\section*{Model and conventions}

I take a donor electron with spin $S=1/2$, coupled by an isotropic hyperfine interaction to one nucleus with half-integer spin $I$. The static field $B$ points along $z$, and I neglect the nuclear Zeeman term. Spin operators are dimensionless, and I divide all energies by Planck's constant, so the Hamiltonian is a frequency:
\begin{equation}
\frac{H}{h}=\gamma B\,S_z+A\,\mathbf S\cdot\mathbf I ,\qquad \gamma=\frac{g\mu_B}{h}>0,\quad A>0 .
\label{ham}
\end{equation}
Thus $\gamma$ is in hertz per tesla and $A$ in hertz. I use two abbreviations,
\begin{equation}
x=\frac{\gamma B}{A},\qquad N=I+\tfrac12 .
\end{equation}
A frequency $f$ has the angular frequency $\omega=2\pi f$. Primes on $f$ and $\omega$ denote derivatives with respect to $B$.

\section*{Problem 1. Levels and spin projections}

\textbf{Task.} Find the energies of the two-state blocks of $H$ and the expectation value of $S_z$ in each eigenstate.

\textbf{Solution.} $H$ commutes with $S_z+I_z$, so I sort the states by $m=m_S+m_I$, which is an integer here. For $|m|\le I-1/2$ two product states share the same $m$, namely $|{\uparrow},m-\tfrac12\rangle$ and $|{\downarrow},m+\tfrac12\rangle$. The part $A(S_+I_-+S_-I_+)/2$ connects them with the element
\begin{equation}
\frac A2\sqrt{I(I+1)-(m-\tfrac12)(m+\tfrac12)}=\frac A2\,q_m,\qquad q_m=\sqrt{N^2-m^2}.
\end{equation}
With the diagonal elements included, the block is
\begin{equation}
\frac{H_m}{hA}=-\frac14+\frac12\begin{pmatrix}x+m & q_m\\ q_m & -(x+m)\end{pmatrix}.
\label{block}
\end{equation}
The square of the matrix on the right is $(x+m)^2+q_m^2$ times the identity. Its eigenvalues are therefore $\pm R_m$, and
\begin{equation}
\frac{E_{\pm,m}}{h}=-\frac A4\pm\frac A2R_m,\qquad R_m=\sqrt{N^2+2mx+x^2}.
\label{levels}
\end{equation}
I define a mixing angle $0<\theta_m<\pi$ by
\begin{equation}
\cos\theta_m=\frac{x+m}{R_m},\qquad \sin\theta_m=\frac{q_m}{R_m}.
\label{angle}
\end{equation}
The eigenvectors are then
\begin{align}
|+,m\rangle&=\cos\tfrac{\theta_m}{2}\,|{\uparrow},m-\tfrac12\rangle+\sin\tfrac{\theta_m}{2}\,|{\downarrow},m+\tfrac12\rangle,\nonumber\\
|-,m\rangle&=-\sin\tfrac{\theta_m}{2}\,|{\uparrow},m-\tfrac12\rangle+\cos\tfrac{\theta_m}{2}\,|{\downarrow},m+\tfrac12\rangle ,
\label{states}
\end{align}
and the spin projections follow from the squared amplitudes:
\begin{equation}
\langle S_z\rangle_{\pm,m}=\pm\tfrac12\cos\theta_m .
\label{sz}
\end{equation}

\section*{Problem 2. The clock condition}

\textbf{Task.} Show that a transition frequency is stationary in $B$ where its two levels have equal $\langle S_z\rangle$. Write the condition for a line that joins the two branches and changes $m$ by one.

\textbf{Solution.} For a normalised eigenstate $|n\rangle$ I differentiate $E_n=\langle n|H|n\rangle$. The terms with derivatives of the state add up to $E_n\,d\langle n|n\rangle/dB=0$. What remains is the Hellmann--Feynman theorem,
\begin{equation}
\frac{dE_n}{dB}=\Big\langle n\Big|\frac{\partial H}{\partial B}\Big|n\Big\rangle=h\gamma\,\langle S_z\rangle_n .
\end{equation}
I can apply it within each block, because $R_m>0$ keeps the two levels of a block apart. For an upper level $u$ and a lower level $l$,
\begin{equation}
f'=\gamma\left(\langle S_z\rangle_u-\langle S_z\rangle_l\right),
\end{equation}
which vanishes where the two projections are equal.

Now I choose $u=(+,m)$ and $l=(-,m-1)$, with both $m$ and $m-1$ inside the range of Problem 1. From (\ref{levels}) and (\ref{sz}),
\begin{equation}
f=\frac A2\,(R_m+R_{m-1}),\qquad f'=\frac\gamma2\,(\cos\theta_m+\cos\theta_{m-1}).
\label{f}
\end{equation}
The clock condition for this line is
\begin{equation}
\cos\theta_m+\cos\theta_{m-1}=0 .
\label{clock}
\end{equation}
The plus sign comes from the opposite signs of the two branches in (\ref{sz}). For two levels of the same branch the same theorem gives $\cos\theta_m=\cos\theta_{m-1}$ instead.

The line between $(+,m-1)$ and $(-,m)$ has the same $f$ by (\ref{levels}), so it has the same clock point.

\section*{Problem 3. Field and frequency of the clock point}

\textbf{Task.} Solve (\ref{clock}) for the field, and find the frequency there.

\textbf{Solution.} Since both angles lie between $0$ and $\pi$, condition (\ref{clock}) means $\theta_{m-1}=\pi-\theta_m$. The cotangents are then opposite:
\begin{equation}
\frac{x+m}{q_m}=-\frac{x+m-1}{q_{m-1}} .
\end{equation}
This is linear in $x$, and its solution is
\begin{equation}
x_0=\frac{(-m)\,q_{m-1}+(1-m)\,q_m}{q_m+q_{m-1}},\qquad B_0=\frac{A}{\gamma}\,x_0 .
\label{x0}
\end{equation}
So $x_0$ is a weighted mean of $-m$ and $1-m$ with positive weights. For integer $m$ it is positive when $m\le0$ and negative when $m\ge1$. Clock points at positive field therefore belong to $m\le 0$.

For the frequency I set $\theta=\theta_m$ and write the definitions (\ref{angle}) at $x_0$ as
\begin{align}
R_m\cos\theta&=x_0+m, & R_{m-1}\cos\theta&=-(x_0+m-1),\nonumber\\
R_m\sin\theta&=q_m, & R_{m-1}\sin\theta&=q_{m-1}.
\end{align}
Adding along each row gives
\begin{equation}
(R_m+R_{m-1})\cos\theta=1,\qquad (R_m+R_{m-1})\sin\theta=Q,\qquad Q=q_m+q_{m-1}.
\label{sum}
\end{equation}
I square and add these two, and insert the result in (\ref{f}):
\begin{equation}
f_0=\frac A2\,P,\qquad P=\sqrt{1+Q^2}.
\label{f0}
\end{equation}
The clock frequency depends on $A$, $I$ and $m$, but not on $g$.

\section*{Problem 4. Does a microwave field drive the line there?}

\textbf{Task.} Find the matrix element of $S_x$ at the clock point, with the coupling of the microwave field to the nucleus neglected.

\textbf{Solution.} $S_x$ flips the electron and leaves the nucleus alone. In (\ref{states}) the states $|+,m\rangle$ and $|-,m-1\rangle$ share the nuclear projection $m-\tfrac12$, with electron up in the first and down in the second. Hence
\begin{equation}
\langle +,m|S_x|-,m-1\rangle=\tfrac12\cos\tfrac{\theta_m}{2}\cos\tfrac{\theta_{m-1}}{2}.
\end{equation}
At the clock point $\theta_{m-1}=\pi-\theta$ turns the second cosine into $\sin(\theta/2)$. With (\ref{sum}),
\begin{equation}
\langle +,m|S_x|-,m-1\rangle_0=\tfrac14\sin\theta=\frac{Q}{4P}.
\label{drive}
\end{equation}
The element is nonzero, so equal $\langle S_z\rangle$ does not forbid the transition. Because $\sin\theta<1$, it is less than half of the value $1/2$ for a free electron spin.

\section*{Problem 5. Curvature}

\textbf{Task.} Find $f''$ at the clock point.

\textbf{Solution.} From (\ref{angle}),
\begin{equation}
\frac{d\cos\theta_m}{dx}=\frac1{R_m}-\frac{(x+m)^2}{R_m^3}=\frac{q_m^2}{R_m^3}>0 .
\end{equation}
Each $d/dB$ contributes a factor $\gamma/A$, so (\ref{f}) gives at any field
\begin{equation}
f''=\frac{\gamma^2}{2A}\left(\frac{q_m^2}{R_m^3}+\frac{q_{m-1}^2}{R_{m-1}^3}\right)>0 .
\end{equation}
The slope $f'$ grows steadily with $B$. It has a single zero, and $f_0$ is the minimum of $f$.

At that zero, $R_m=q_m/\sin\theta$, $R_{m-1}=q_{m-1}/\sin\theta$ and $\sin\theta=Q/P$. The bracket becomes
\begin{equation}
\sin^3\theta\left(\frac1{q_m}+\frac1{q_{m-1}}\right)=\frac{Q^3}{P^3}\,\frac{Q}{q_mq_{m-1}},
\end{equation}
and therefore
\begin{equation}
f_0''=\frac{\gamma^2}{2A}\,\frac{Q^4}{P^3\,q_m\,q_{m-1}},\qquad \omega''=2\pi f_0'' .
\label{curv}
\end{equation}

\section*{Problem 6. Second-order dephasing}

\textbf{Task.} Let the field be $B_0+b$, where $b$ points along $z$, is constant during one run, and is drawn for each run from a Gaussian of mean zero and standard deviation $\sigma$. Find the averaged coherence to second order of the frequency in $b$.

\textbf{Solution.} The linear term vanishes at the clock point, so the frequency shift is $\delta\omega=\tfrac12\omega''b^2$. I follow the density-matrix element $\langle l|\rho|u\rangle$, which evolves as $e^{+i\omega t}$, and remove the factor at the clock frequency. Its average relative to the initial value is
\begin{equation}
W(t)=\int_{-\infty}^{\infty}\frac{db}{\sigma\sqrt{2\pi}}\,
\exp\!\left[-\frac{b^2}{2\sigma^2}\left(1-i\omega''\sigma^2t\right)\right].
\end{equation}
The Gaussian integral $\int e^{-pb^2/2}\,db=\sqrt{2\pi/p}$ holds for complex $p$ with positive real part, with the principal root. With $u=\omega''\sigma^2t$ it gives
\begin{equation}
W(t)=(1-iu)^{-1/2},\qquad |W(t)|=\left(1+u^2\right)^{-1/4}.
\label{W}
\end{equation}
The opposite element $\langle u|\rho|l\rangle$ has the complex conjugate average and the same modulus.

Since $1-iu$ has the argument $-\arctan u$, the coherence also gains a phase $\tfrac12\arctan u$. It is positive for $\omega''>0$, because noise of either sign raises a frequency that sits at its minimum. For $u\to\infty$ the modulus goes over into $u^{-1/2}$, a power law.

I define the dephasing time $T_\varphi$ by $|W|=1/e$. Then $1+u^2=e^4$, and
\begin{equation}
T_\varphi=\frac{\sqrt{e^4-1}}{\omega''\sigma^2}.
\label{T}
\end{equation}
Halving $\sigma$ makes $T_\varphi$ four times as long.

For comparison I take a line that is linear in the field, $\delta\omega=\omega'b$. The same average gives $\exp(-\omega'^2\sigma^2t^2/2)$, which reaches $1/e$ at
\begin{equation}
T_{\rm lin}=\frac{\sqrt2}{|\omega'|\,\sigma}.
\label{Tlin}
\end{equation}

\section*{Problem 7. A magnet set beside the clock point}

\textbf{Task.} Let the mean field be $B_0+\Delta$, with the same noise. Find the modulus of the coherence in the quadratic model.

\textbf{Solution.} Now $\delta\omega=\tfrac12\omega''(\Delta+b)^2$. I write $b=\sigma y$ and $d=\Delta/\sigma$, so the average is
\begin{equation}
W=\int_{-\infty}^{\infty}\frac{dy}{\sqrt{2\pi}}\,
\exp\!\left[-\frac{(1-iu)y^2}{2}+iu\,d\,y+\frac{iu\,d^2}{2}\right].
\end{equation}
Completing the square replaces the linear term by $-u^2d^2/[2(1-iu)]$. Together with the constant term,
\begin{equation}
\frac{iud^2}{2}-\frac{u^2d^2}{2(1-iu)}=\frac{d^2}{2}\,\frac{iu(1-iu)-u^2}{1-iu}=\frac{iu\,d^2}{2(1-iu)} .
\end{equation}
The real part of the last expression is $-u^2d^2/[2(1+u^2)]$, and so
\begin{equation}
|W(t)|=\left(1+u^2\right)^{-1/4}\exp\!\left[-\frac{\Delta^2}{2\sigma^2}\,\frac{u^2}{1+u^2}\right].
\label{off}
\end{equation}
The offset costs a factor that falls with time but stays above $\exp(-\Delta^2/2\sigma^2)$. For $|\Delta|\le\sigma$ the coherence keeps more than the fraction $e^{-1/2}$ of its value at the clock point, at all times.

\section*{Problem 8. Bismuth-type donor in silicon}

\textbf{Task.} Identify the clock transition near 80 mT and 7.03 GHz in a model of a Bi donor in Si. Find its dephasing time, and the coherence left when the magnet stands at 80 mT.

\textbf{Solution.} I describe the donor by (\ref{ham}) with three assumed parameters: nuclear spin $I=$ 4.5, hyperfine constant $A=$ 1.475 GHz, and $g=$ 2. The field noise has an assumed standard deviation $\sigma=$ 0.1 mT. All results below belong to this model.

Here $N=5$, and one unit of $x$ corresponds to $A/\gamma=$ 52.7 mT. Both $m$ and $m-1$ must lie between $-4$ and $4$, and Problem 3 demands $m\le0$ for a positive field. That leaves four clock points. Equations (\ref{x0}), (\ref{f0}) and (\ref{curv}) give:

\begin{center}
\begin{tabular}{cccc}
$m\leftrightarrow m-1$ & $B_0$ (mT) & $f_0$ (GHz) & $f_0''$ (kHz/mT$^2$)\\ \hline
$0\leftrightarrow-1$ & 26.62 & 7.338 & 106\\
$-1\leftrightarrow-2$ & 79.92 & 7.031 & 110\\
$-2\leftrightarrow-3$ & 133.5 & 6.372 & 122\\
$-3\leftrightarrow-4$ & 188.2 & 5.215 & 150
\end{tabular}
\end{center}

The second row is the transition I want. For it $q_{-1}=\sqrt{24}$ and $q_{-2}=\sqrt{21}$, so
\begin{equation}
x_0=\frac{\sqrt{21}+2\sqrt{24}}{\sqrt{24}+\sqrt{21}},\qquad
f_0=\frac A2\sqrt{1+\left(\sqrt{24}+\sqrt{21}\right)^2}.
\end{equation}
Diagonalising the full 20-dimensional Hamiltonian at this field gives the same frequency. By (\ref{drive}) the matrix element of $S_x$ is 0.249.

The transition frequency $f$ from (\ref{f}) is plotted against the field $B$ for the four lines of the table, with $I=$ 4.5, $A=$ 1.475 GHz and $g=$ 2 held fixed. The lines start from a common frequency at zero field, and each has a single minimum, its clock point. From $0\leftrightarrow-1$ to $-3\leftrightarrow-4$ this minimum moves to higher field and lower frequency.

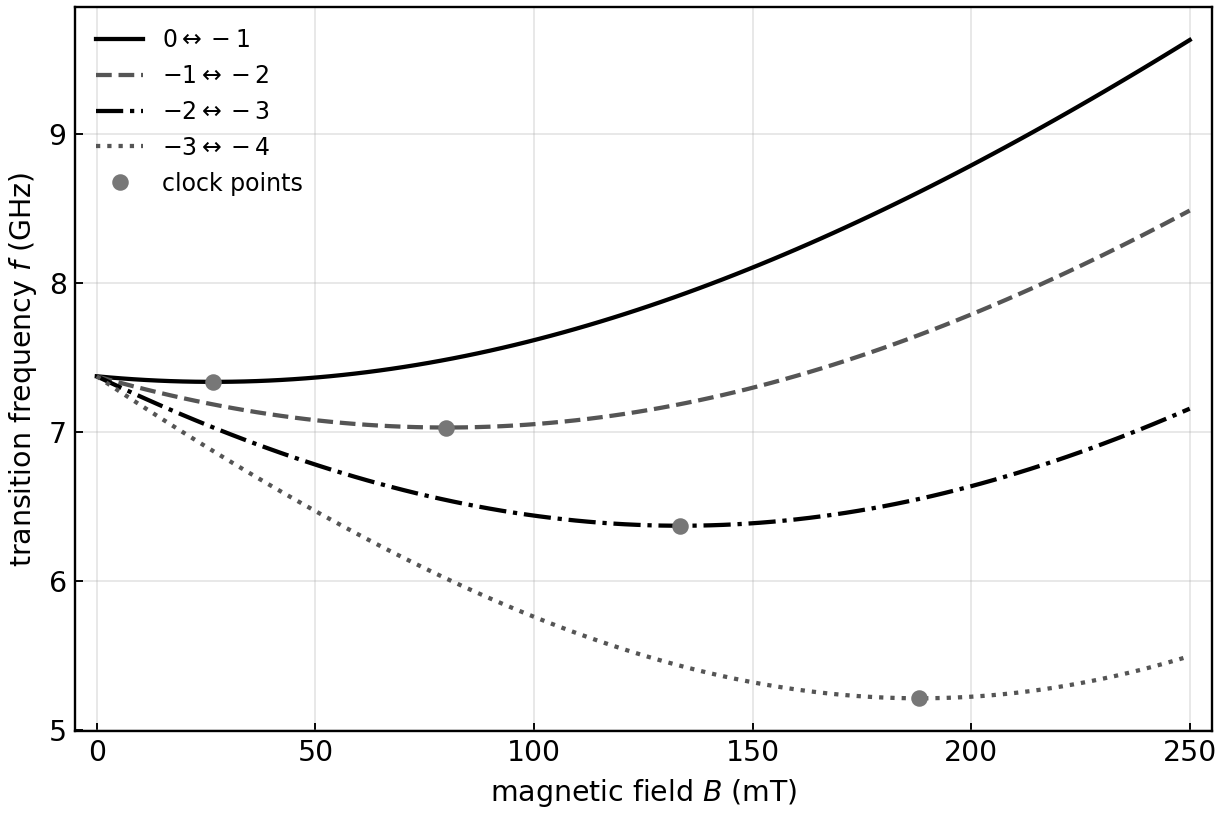

For the noise I need $\omega''\sigma^2=$ 6930 s$^{-1}$. Equation (\ref{T}) then gives
\begin{equation}
T_\varphi=\frac{\sqrt{e^4-1}}{\omega''\sigma^2},
\end{equation}
which is 1.06 ms. A free electron spin with the same $g$ has $\omega'=2\pi\gamma$, and under the same noise (\ref{Tlin}) gives $T_{\rm lin}=$ 80.4 ns. The clock point lengthens the dephasing time by a factor of 1.31 × 10⁴.

Finally I set the magnet to 80 mT. This is above the model's clock field by $\Delta=$ 0.0818 mT, or 0.818 standard deviations of the noise. At $t=T_\varphi$ the ratio $u^2/(1+u^2)$ equals $1-e^{-4}$, and (\ref{off}) becomes
\begin{equation}
|W(T_\varphi)|=\exp\!\left[-1-\frac{\Delta^2}{2\sigma^2}\left(1-e^{-4}\right)\right].
\end{equation}
The modulus is 0.265, compared with 0.368 at the clock point itself.

As a check on the quadratic expansion, I averaged the phase factor with the full Breit--Rabi frequency (\ref{f}) over the same Gaussian at $t=T_\varphi$. The numerical moduli are 0.368 at the clock point and 0.265 at 80 mT. Both agree with the closed forms to within one part in a thousand.